# How to read a level shift in scaled units

An electron in a 5 nm silicon wire is confined between hard walls, with a uniform field across it. In the effective-mass model, one direction of confinement costs $E_0=\pi^2\hbar^2/(2mL^2)$, where $m$ is the mass towards the walls and $L$ their distance. Dividing both axes by $E_0$ leaves one exact curve for every mass.

**1. Find what moves a point.** At fixed field and width, the potential drop is fixed and $E_0\propto1/m$. A heavier electron therefore sits further right, in proportion to its mass. The two markers have masses 0.19 and 0.92 free-electron masses, a ratio of 4.84.

**2. Read chords as energies.** Draw a line from the origin to each marker. Its slope is shift divided by drop, and $E_0$ cancels. Since both markers share the same drop, the ratio of their slopes is the ratio of their shifts in eV.

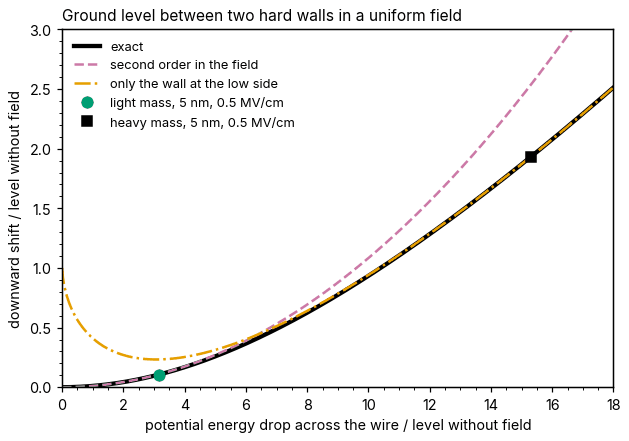

**3. Turn the parabola into a mass law.** On the dashed pink curve, the chord slope grows in proportion to the horizontal position, hence to $m$. This is the second-order result: shift proportional to mass.

**4. See which guide each marker follows.** The comparison of masses spans two regimes. For one marker the field is a perturbation; for the other the far wall hardly matters.

**5. Measure the failure.** Divide the height of the black square by that of the pink curve directly above it. The quotient is about 0.76. The light marker needs almost no correction, so the shifts stand in the ratio $4.84\times0.76\approx3.7$.

**6. Extend the chords.** With the potential zero midway between the walls, its lowest value is minus half the drop. In ever stronger fields both chords therefore approach slope $1/2$, and the ratio of the shifts tends to 1. The mass advantage is a weak-field property that the low wall gradually removes.